# The Fano–Anderson resonant level: spectral function, occupation and split-off states

## Model and conventions

One fermionic level of energy $\varepsilon$ is coupled to a band of orbitals $k$:

$$H=\varepsilon\,d^\dagger d+\sum_k\varepsilon_k\,c_k^\dagger c_k+\sum_k\left(V_k\,c_k^\dagger d+V_k^*\,d^\dagger c_k\right).$$

The operators obey the canonical anticommutation relations. The fermions do not interact, and we treat one spin projection, so the occupation $n_d=\langle d^\dagger d\rangle$ lies between 0 and 1.

The real variable $\omega$ and the complex variable $z$ are energies, and retarded functions are taken at $z=\omega+i0$. Time is written $\tau$, because $t$ denotes a hopping energy. The width $\Gamma$ is a **half**-width at half maximum. Sums over $k$ are finite at first, and the continuum limit is taken before $z$ approaches the real axis and before $\tau\to\infty$.

## Problem 1. Diagonalising the Hamiltonian

Bring $H$ to diagonal form. Express the equilibrium occupation of the level, and the decay of its initial occupation, through one function of energy.

**Solution.** Collect the operators into $b_i=(d,c_k)$. Then $H=\sum_{ij}h_{ij}b_i^\dagger b_j$, where the Hermitian matrix $h$ has the diagonal entries $\varepsilon$ and $\varepsilon_k$ and the off-diagonal entries $h_{kd}=V_k$, $h_{dk}=V_k^*$. Let $u_m$ be its orthonormal eigenvectors and $E_m$ its eigenvalues, and define

$$a_m=\sum_i u_m^*(i)\,b_i,\qquad b_i=\sum_m u_m(i)\,a_m .$$

This transformation is unitary, so it preserves the anticommutators, and it gives $H=\sum_mE_m a_m^\dagger a_m$. Since $H$ has no pair terms, this Bogoliubov transformation does not mix creation with annihilation operators.

Define the **spectral function** of the level as

$$A(\omega)=\sum_m|u_m(d)|^2\,\delta(\omega-E_m),\qquad\int A(\omega)\,d\omega=1. \tag{1}$$

The sum rule expresses the completeness of the eigenvectors. In grand canonical equilibrium at chemical potential $\mu$ we have $\langle a_m^\dagger a_{m'}\rangle=\delta_{mm'}f(E_m)$, with $f$ the Fermi function. Inserting $d=\sum_m u_m(d)a_m$ gives

$$n_d=\int A(\omega)f(\omega)\,d\omega . \tag{2}$$

In the Heisenberg picture $a_m(\tau)=e^{-iE_m\tau/\hbar}a_m$. Hence $d(\tau)$ equals $C(\tau)\,d$ plus a linear combination of the $c_k$, with

$$C(\tau)=\int A(\omega)\,e^{-i\omega\tau/\hbar}\,d\omega . \tag{3}$$

Compare two initial states with the same band state, one with the level filled and one with it empty. The cross terms $\langle d^\dagger c_k\rangle$ vanish in both, so their occupations at time $\tau$ differ by $P(\tau)=|C(\tau)|^2$. For an initially empty band, $P$ is the probability that a particle placed on the level is still found there.

## Problem 2. Green function and self-energy

Find $G_d(z)=[(z-h)^{-1}]_{dd}$ without computing the eigenvectors, and relate it to $A$.

**Solution.** Column $d$ of $(z-h)^{-1}$ is the vector $\psi$ that solves

$$(z-\varepsilon)\psi_d-\sum_kV_k^*\psi_k=1,\qquad (z-\varepsilon_k)\psi_k-V_k\psi_d=0 .$$

The second equation gives $\psi_k=V_k\psi_d/(z-\varepsilon_k)$. Inserting this into the first yields

$$G_d(z)=\frac{1}{z-\varepsilon-\Sigma(z)},\qquad\Sigma(z)=\sum_k\frac{|V_k|^2}{z-\varepsilon_k}. \tag{4}$$

No expansion in $V_k$ was made, so (4) holds at any coupling strength.

In the eigenbasis the same function reads $G_d=\sum_m|u_m(d)|^2/(z-E_m)$. The identity $\operatorname{Im}(x+i0)^{-1}=-\pi\delta(x)$ then gives $A=-\operatorname{Im}G_d(\omega+i0)/\pi$. Write $\Sigma(\omega+i0)=\Lambda(\omega)-i\Gamma(\omega)$, where $\Gamma(\omega)=\pi\sum_k|V_k|^2\delta(\omega-\varepsilon_k)$. Wherever $\Gamma(\omega)>0$,

$$A(\omega)=\frac1\pi\,\frac{\Gamma(\omega)}{[\omega-\varepsilon-\Lambda(\omega)]^2+\Gamma(\omega)^2}. \tag{5}$$

Outside the band $\Sigma$ is real, and $G_d$ has a pole at any energy $E$ with $E-\varepsilon-\Sigma(E)=0$. Near such a pole the denominator of (4) is $[1-\Sigma'(E)](z-E)$ to first order. The pole therefore adds $Z\,\delta(\omega-E)$ to $A$, with

$$Z=\frac{1}{1-\Sigma'(E)},\qquad \Sigma'(E)=-\sum_k\frac{|V_k|^2}{(E-\varepsilon_k)^2}. \tag{6}$$

For nonzero coupling $\Sigma'(E)<0$, so $0<Z<1$. By (1), $Z$ is the probability of finding a particle in this bound state on the level.

## Problem 3. The wide band

Let the band have a constant density of states $\rho$ between $-D$ and $D$, with $|V_k|=V$. In the limit $D\to\infty$, find $A$, $P(\tau)$ and the energy distribution of a particle that has left the level for an empty band.

**Solution.** The self-energy is

$$\Sigma(z)=\rho V^2\int_{-D}^{D}\frac{dE}{z-E}=\rho V^2\ln\frac{z+D}{z-D}.$$

Inside the band this gives $\Lambda=\rho V^2\ln[(D+\omega)/(D-\omega)]$ and a constant $\Gamma$. At fixed $\omega$ the shift $\Lambda$ vanishes as $D\to\infty$, so $\Sigma\to-i\Gamma$ and

$$A(\omega)=\frac1\pi\,\frac{\Gamma}{(\omega-\varepsilon)^2+\Gamma^2},\qquad\Gamma=\pi\rho V^2 . \tag{7}$$

This is a Lorentzian of full width $2\Gamma$. Its integral is 1, so it exhausts the sum rule (1).

For $\tau>0$, close the contour of (3) in the lower half-plane. It encloses the pole at $\omega=\varepsilon-i\Gamma$, and the residue theorem gives

$$C(\tau)=e^{-i(\varepsilon-i\Gamma)\tau/\hbar},\qquad P(\tau)=e^{-2\Gamma\tau/\hbar}. \tag{8}$$

The lifetime is $\hbar/(2\Gamma)$. Its inverse, $2\pi\rho V^2/\hbar$, coincides with the rate of Fermi's golden rule.

The amplitude $C_k$ in band orbital $k$ obeys $i\hbar\dot C_k=\varepsilon_kC_k+V_kC$ with $C_k(0)=0$. The solution is

$$C_k(\tau)=V_k\,\frac{e^{-i\varepsilon_k\tau/\hbar}-e^{-i(\varepsilon-i\Gamma)\tau/\hbar}}{\varepsilon_k-\varepsilon+i\Gamma}.$$

The second exponential dies out as $\tau\to\infty$, which leaves $\rho|C_k|^2\to A(\varepsilon_k)$. The emitted particle thus has the Lorentzian (7) as its energy distribution.

## Problem 4. Occupation and phase shift

For the wide band at zero temperature, find $n_d$. Then take the band to be a single scattering channel, and show that $n_d$ is fixed by the phase shift at the chemical potential.

**Solution.** At zero temperature $f$ is a step at $\mu$, and (2) with (7) gives

$$n_d=\int_{-\infty}^{\mu}A(\omega)\,d\omega=\frac12-\frac1\pi\arctan\frac{\varepsilon-\mu}{\Gamma}. \tag{9}$$

The occupation is 3/4 at $\varepsilon=\mu-\Gamma$, 1/2 at $\varepsilon=\mu$ and 1/4 at $\varepsilon=\mu+\Gamma$.

For the scattering, repeat the elimination of Problem 2 with the unit source on orbital $k'$. Now $\psi_d=G_dV_{k'}^*/(z-\varepsilon_{k'})$, and

$$[(z-h)^{-1}]_{kk'}=\frac{\delta_{kk'}}{z-\varepsilon_k}+\frac{V_k\,G_d(z)\,V_{k'}^*}{(z-\varepsilon_k)(z-\varepsilon_{k'})}.$$

The numerator of the last term is the T matrix, $T_{kk'}=V_kG_dV_{k'}^*$. For one channel the on-shell scattering matrix is $S=1-2\pi i\rho T$, and the phase shift $\delta$ is defined by $S=e^{2i\delta}$. With $G_d=1/(\omega-\varepsilon+i\Gamma)$,

$$S(\omega)=1-2i\Gamma G_d=\frac{\omega-\varepsilon-i\Gamma}{\omega-\varepsilon+i\Gamma}.$$

Choose the continuous branch of $\delta$ that vanishes as $\omega\to-\infty$. Then

$$\delta(\omega)=\frac\pi2+\arctan\frac{\omega-\varepsilon}{\Gamma},\qquad n_d=\frac{\delta(\mu)}{\pi}. \tag{10}$$

The second relation follows by comparison with (9) and is the Friedel sum rule for this model. The phase rises by $\pi$ across the resonance while the level takes up one particle.

## Problem 5. A band with edges

Replace the band by a semi-infinite chain with sites $j=1,2,\dots$, and couple the level to its first site:

$$H=\varepsilon\,d^\dagger d+V\left(c_1^\dagger d+d^\dagger c_1\right)-t\sum_{j\ge1}\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right),$$

with $t>0$ and $V>0$. Find $\Sigma$ inside and outside the band, and recover the wide-band limit. Use the abbreviation $\lambda=V^2/t^2$.

**Solution.** The coupling $V_k$ is $V$ times the amplitude of chain eigenstate $k$ on site 1. Equation (4) therefore gives $\Sigma=V^2g$, where $g$ is the Green function of the uncoupled chain on that site.

Site 1 is itself a level of zero energy, coupled by $-t$ to a chain identical to the whole. Applying (4) to it gives $g=1/(z-t^2g)$, or

$$g(z)=\frac{z-\sqrt{z^2-4t^2}}{2t^2}.$$

The branch is fixed by $g\to1/z$ at large $|z|$. The cut from $-2t$ to $2t$ is the band, and just above it

$$\Lambda(\omega)=\frac{\lambda\omega}{2},\qquad\Gamma(\omega)=\frac\lambda2\sqrt{4t^2-\omega^2}. \tag{11}$$

Outside the band let $s=+1$ above it and $s=-1$ below it, and parametrise the energy by $y>1$. The quadratic $t^2g^2-\omega g+1=0$ is then solved on the required branch by

$$\omega=st\left(y+\frac1y\right),\qquad g=\frac{s}{ty},\qquad\Sigma=\frac{s\lambda t}{y}. \tag{12}$$

The band edges correspond to $y\to1$, where $\Sigma$ has the finite values $\pm V^2/t$.

Finally, let $t\to\infty$ at fixed $V^2/t$ and fixed $\omega$. In (11), $\Lambda\to0$ and $\Gamma(\omega)\to V^2/t$. The results of Problems 3 and 4 therefore hold in this limit with $\Gamma=V^2/t$.

## Problem 6. Split-off states

Find the condition for a bound state outside the band of the chain, together with its energy and weight. What becomes of $P(\tau)$ at long times?

**Solution.** Bound states are zeros of $F(\omega)=\omega-\varepsilon-\Sigma(\omega)$. Outside the band $F'=1-\Sigma'>1$ by (6), and $F\to\pm\infty$ as $\omega\to\pm\infty$. Each side of the band thus has at most one zero. The upper one exists when $F(2t)<0$ and the lower one when $F(-2t)>0$. With $\Sigma(\pm2t)=\pm V^2/t$, the necessary and sufficient condition is

$$\frac{V^2}{t}\pm\varepsilon>2t, \tag{13}$$

where the upper sign refers to a state above the band and the lower sign to a state below it. Both states exist when $V^2/t>2t+|\varepsilon|$.

Inserting (12) into $F=0$ and multiplying by $sy/t$ gives

$$y^2-\frac{s\varepsilon}{t}\,y+1-\lambda=0 .$$

Condition (13) says that the left side is negative at $y=1$. One root then lies above 1 and the other below, so the bound state belongs to the larger root:

$$y_s=\frac{s\varepsilon+\sqrt{\varepsilon^2+4(V^2-t^2)}}{2t},\qquad E_s=st\left(y_s+\frac1{y_s}\right). \tag{14}$$

From (12), $d\Sigma/dy=-s\lambda t/y^2$ and $d\omega/dy=st(1-1/y^2)$. Their ratio is $\Sigma'=-\lambda/(y^2-1)$, and (6) becomes

$$Z_s=\frac{y_s^2-1}{y_s^2-1+\lambda}. \tag{15}$$

The eigenvalue equations on the chain sites are solved by

$$\psi_j=\frac{sV}{ty_s}\left(-\frac{s}{y_s}\right)^{j-1}\psi_d .$$

The geometric series gives $\sum_j|\psi_j|^2=\lambda|\psi_d|^2/(y_s^2-1)$, so normalisation reproduces $|\psi_d|^2=Z_s$. The amplitude falls by a factor $e$ over $1/\ln y_s$ sites. As the threshold (13) is approached, $y_s\to1$: the state spreads along the chain and its weight on the level goes to zero.

The full spectral function consists of the band part, given by (5) and (11), and a term $Z_s\,\delta(\omega-E_s)$ for each bound state. The sum rule reads

$$\int_{-2t}^{2t}A(\omega)\,d\omega+\sum_sZ_s=1. \tag{16}$$

The band part is integrable, so its contribution to (3) vanishes as $\tau\to\infty$ by the Riemann–Lebesgue lemma. Without a bound state $P\to0$, and with one bound state $P\to Z_s^2$. With two, $P$ approaches the oscillating function

$$Z_+^2+Z_-^2+2Z_+Z_-\cos\frac{(E_+-E_-)\tau}{\hbar}.$$

## Problem 7. A defect at the end of a wire

A model defect orbital is attached to the end of a one-band wire, described by the chain with an assumed hopping $t=$ 1 eV. The temperature is zero.

**(a)** The wire is a metal line with a half-filled band, $\mu=0$. The level lies an assumed 0.05 eV below $\mu$, and the assumed coupling is $V=$ 0.2 eV. Find the width, lifetime and occupation from the wide-band formulas, and compare the occupation with that of the chain.

**(b)** The chain is the conduction band of a semiconductor wire, with its edge at $-2t$. The level lies an assumed $\Delta=$ 0.1 eV above the edge, and the assumed coupling is $V=$ 0.5 eV. Does the defect bind an electron?

**Solution.** (a) Condition (13) fails for both signs, so all the weight lies in the band. The wide-band half-width is $\Gamma=V^2/t=$ 40 meV, and by (8) the lifetime is 8.23 fs. Equation (9) gives $n_d=$ 0.785, which corresponds to $\delta(\mu)=$ 2.47 rad. Numerical integration of (5) with (11) from $-2t$ to 0 gives $n_d=$ 0.790 for the chain. The two occupations differ by 0.0052.

(b) Here $\varepsilon=-2t+\Delta$. Condition (13) for a state below the band becomes $V^2>t\Delta$, that is, $V>$ 0.316 eV. The assumed coupling exceeds this threshold, while the condition for a state above the band fails. One state therefore splits off into the gap, although the uncoupled level lies inside the band.

Equation (14) gives $y_-=$ 1.34 and a binding energy $-2t-E_-=$ 86.5 meV. The amplitude decays over 3.41 sites. By (15) the weight on the defect is $Z_-=$ 0.761, and by (16) the band holds the remaining 0.239.

If $\mu$ lies between $E_-$ and the band edge, (2) gives $n_d=Z_-$. An electron placed on the defect of an empty wire is found there at long times with probability $Z_-^2=$ 0.579.

The plot below shows $Z_-$, the band weight $1-Z_-$ and the long-time survival probability $Z_-^2$ against the coupling $V$, at fixed $t=$ 1 eV and $\Delta=$ 0.1 eV. Below the threshold $\sqrt{t\Delta}=$ 0.316 eV all the weight lies in the band, and the electron eventually leaves the defect. Above it $Z_-$ rises continuously but steeply from zero, and it has levelled off by the coupling $V=$ 0.5 eV of case (b).

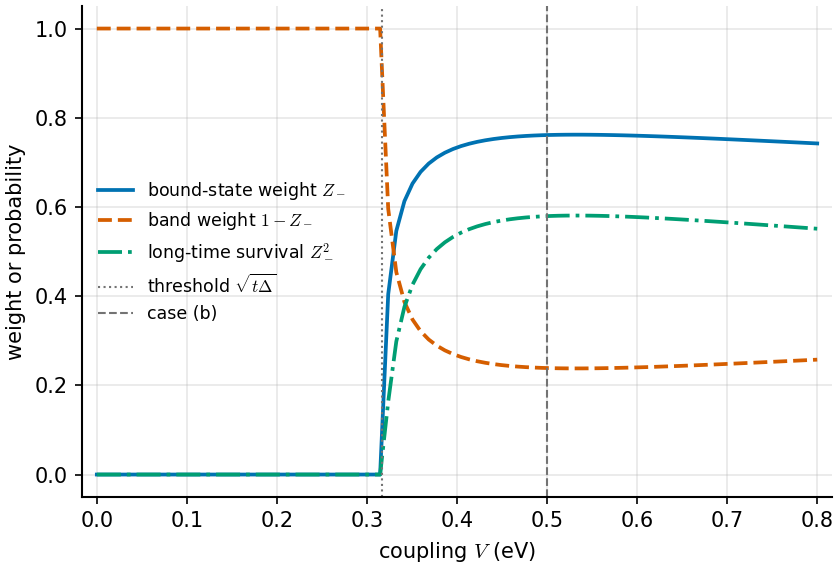

## Problem 8. Autoionising 3p ns levels of Mg

Model Mg as two electrons outside a closed core, in LS coupling, and consider the singlet states of the configurations $3p\,ns$ with $n\ge4$. Measure energies from the threshold formed by $\mathrm{Mg}^+(3s)$ and a free electron at rest. Assume the Rydberg series

$$\varepsilon_n=I_p-\frac{\mathrm{Ry}}{\nu^2},\qquad\nu=n-q,$$

where Ry is the Rydberg energy. The series limit $\mathrm{Mg}^+(3p)$ is placed at an assumed $I_p=$ 4.4 eV, and the assumed quantum defect is $q=$ 1.5.

Treat each level separately, coupled to a wide continuum. Assume that its squared coupling is proportional to the local level spacing, $\pi\rho V_n^2=\gamma\,d\varepsilon_n/dn$, with an assumed $\gamma=$ 0.05. All results below belong to this model.

Identify the continuum, and find the widths and lifetimes for $n=4$ to 7. Compare each width with the distance to the next level, and find the weight that the Lorentzian places below threshold.

**Solution.** A $3p\,ns$ configuration has total orbital angular momentum $L=1$ and odd parity. The Coulomb repulsion conserves $L$, spin and parity, so it couples this state to the singlet continuum made of a $3s$ electron and a free $p$ electron. Every $\varepsilon_n$ with $n\ge4$ is positive and lies below $I_p$. The level is thus embedded in this continuum and can autoionise: one electron drops to $3s$ while the other leaves.

Let $d$ label the two-electron state $3p\,ns$, and let $k$ label the continuum states, chosen to diagonalise the Hamiltonian within the continuum. The Hamiltonian matrix then has the form of $h$, with $V_k$ the Coulomb matrix element. Equations (4) to (8) follow from that matrix and so carry over.

Since $d\varepsilon_n/dn=2\,\mathrm{Ry}/\nu^3$, the full width and the lifetime are

$$2\Gamma_n=\frac{4\gamma\,\mathrm{Ry}}{\nu^3},\qquad\tau_n=\frac{\hbar}{2\Gamma_n}=\frac{\hbar\,\nu^3}{4\gamma\,\mathrm{Ry}}.$$

The distance to the next level is $\varepsilon_{n+1}-\varepsilon_n=\mathrm{Ry}\,(2\nu+1)/[\nu^2(\nu+1)^2]$. The ratio of full width to distance is therefore

$$r_n=\frac{4\gamma(\nu+1)^2}{\nu(2\nu+1)},$$

which tends to $2\gamma$ for large $n$.

The continuum of the atom is empty, so the integral in (9) now measures the spectral weight below a chosen energy. Putting its upper limit at the threshold gives

$$W_n=\frac12-\frac1\pi\arctan\frac{\varepsilon_n}{\Gamma_n}.$$

This is the weight that the wide-band premise assigns to energies at which no free electron exists.

| Level | $\varepsilon_n$ (eV) | $2\Gamma_n$ (meV) | $\tau_n$ (fs) | $r_n$ | $W_n$ (%) |
|---|---|---|---|---|---|
| $3p\,4s$ | 2.22 | 174 | 3.78 | 0.163 | 1.2 |
| $3p\,5s$ | 3.29 | 63.5 | 10.4 | 0.145 | 0.307 |
| $3p\,6s$ | 3.73 | 29.9 | 22.0 | 0.134 | 0.127 |
| $3p\,7s$ | 3.95 | 16.4 | 40.2 | 0.128 | 0.0659 |

In every row the full width is less than one fifth of the distance to the next level, and the weight below threshold is largest for $3p\,4s$, at 1.2%.

A model atom prepared in $3p\,4s$ survives with probability $e^{-\tau/\tau_4}$, where $\tau_4=$ 3.78 fs. By Problem 3 it emits an electron with a Lorentzian energy distribution, centred at 2.22 eV and of full width 174 meV. By (10), the resonant phase shift of a $p$ electron scattered from $\mathrm{Mg}^+(3s)$ in the singlet channel rises from $\pi/4$ to $3\pi/4$ across that width. Along the series the resonances narrow as $\nu^{-3}$ and the lifetimes grow as $\nu^3$.